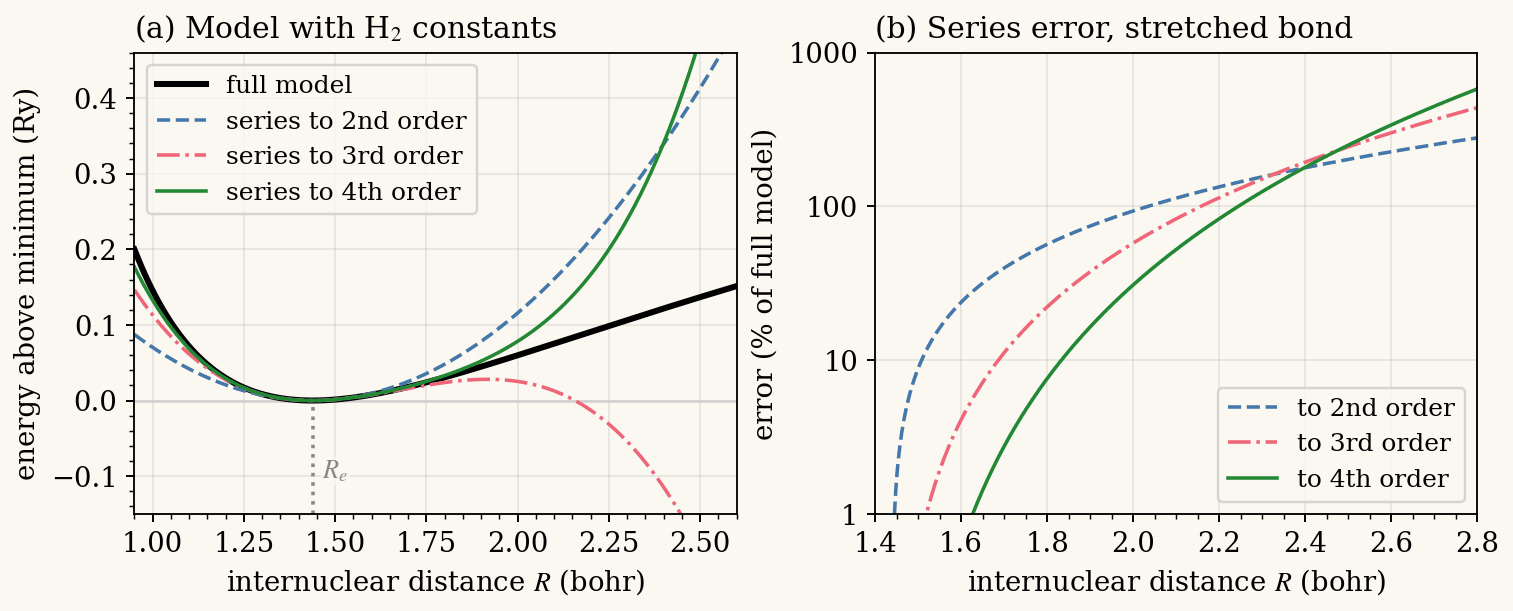

Fresh plot of the model curve for H₂: energy quadratic in $1/R$, with bond length $R_e = 1.438$ bohr and force constant $k = 0.733$ Ry/bohr² taken from a small-basis coupled-cluster calculation.

The salmon curve in (a) comes back down through zero near 2.15 bohr. That is about 0.71 bohr beyond the minimum, which is half of $R_e$. Coincidence?

Write $d = R - R_e$. In this model the third derivative at the minimum is $-6k/R_e$ and the fourth is $36k/R_e^2$, so the series reads

$$\frac{k}{2}d^2\left[1 - 2\frac{d}{R_e} + 3\left(\frac{d}{R_e}\right)^2 - \dots\right]$$

No coincidence, then. At $d = R_e/2$ the cubic term has grown as large as the harmonic one and cancels it.

The same bracket makes a second prediction. Green should meet blue where the quartic term cancels the cubic one: $3(d/R_e)^2 = 2d/R_e$, so $d = \tfrac{2}{3}R_e$. Laid a ruler at $R = \tfrac{5}{3}R_e$ in (a). They meet there, far above the black curve. So out here each correction is as big as the thing it corrects, and adding one more term buys nothing.

But does the molecule ever go there? Need a length to compare with. Zero-point motion, harmonic estimate, reduced mass $\mu = 918\,m_e$, with $\hbar^2/\mu = 2/918$ Ry bohr²:

$$\sigma = \sqrt{\tfrac{1}{2}\sqrt{\frac{2}{918 \times 0.733}}} \approx 0.165\ \text{bohr}$$

So $\sigma/R_e \approx 0.115$. For a stretch of one $\sigma$:

- cubic/harmonic: $2 \times 0.115 = 23\,\%$
- quartic/harmonic: $3 \times 0.115^2 = 4\,\%$

That stretch lands at $R \approx 1.60$, right on a grid line in (b). Going up that line, salmon comes first and blue well above it, at heights that fit the two estimates. Green hasn't even entered the panel yet.

I hadn't expected the cubic term to be this big in the *ground state*. To keep it below 10 % of the harmonic term, $|d|$ must stay under $0.05R_e \approx 0.07$ bohr, less than half of $\sigma$. Hydrogen is light, and its zero-point motion alone carries it out of the purely harmonic range.

How much of this is the model's doing? The coupled-cluster curve itself has $-4.8$ where the model has $-6$, which brings the 23 % down to about 18 %. Still large. The far right of the plot deserves less trust: the model well is 2.3 times too deep for H₂.

Working scale for H₂:

- **zero-point stretch:** keep the cubic term; the quartic is a correction of a few per cent.
- **stretch of half a bond length:** stop counting terms and use the whole curve.